# Where the gradient term wins in an atom's tail

Two electrons share the orbital of a model atom, with density $\rho\propto e^{-2\zeta r}$. The LYP functional, in its gradient-only (Miehlich) form, gives a correlation energy density $e_c$ that is positive wherever the reduced gradient $s\propto|\nabla\rho|/\rho^{4/3}$ exceeds a density-dependent threshold $s_c$. Such local signs depend on the form chosen; the exact condition is that the total must not be positive.

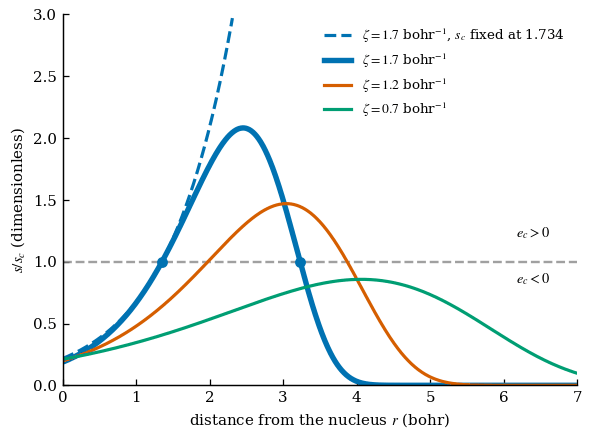

**Examiner:** Start with the thick blue curve. What happens at the first dot?

**Student:** The ratio $s/s_c$ passes 1, so $e_c$ turns positive. Since $s$ keeps growing outward, $e_c$ stays positive through the whole tail.

**Examiner:** Which blue curve behaves like that?

**Student:** The dashed one, where the threshold is held fixed. The solid one turns over and comes back through 1 at the second dot. So the positive region is a shell. But $s$ never falls, so $s_c$ must have risen.

**Examiner:** By how much, between the dots?

**Student:** At both dots $s=s_c$, so the two grew by the same factor. Here $s\propto\rho^{-1/3}\propto e^{2\zeta r/3}$. The dots are about 1.9 bohr apart, which gives $e^{2(1.7)(1.9)/3}\approx 8.6$.

**Examiner:** What drives the threshold up so steeply?

**Student:** LYP multiplies its gradient term by $e^{-c\rho^{-1/3}}$, with $c>0$. In the tail, $s^2$ grows only as $\rho^{-2/3}$, so the exponential wins. The gradient term fades, and the negative term without gradients remains.

**Examiner:** Must every $\zeta$ produce a positive shell?

**Student:** No. One of the three curves has its maximum below the grey line, so that density has negative $e_c$ at every radius.

**Examiner:** Why that one?

**Student:** For these densities $s\propto\zeta\rho^{-1/3}$. At equal density all three face the same $s_c$, but the smallest $\zeta$ brings the smallest $s$.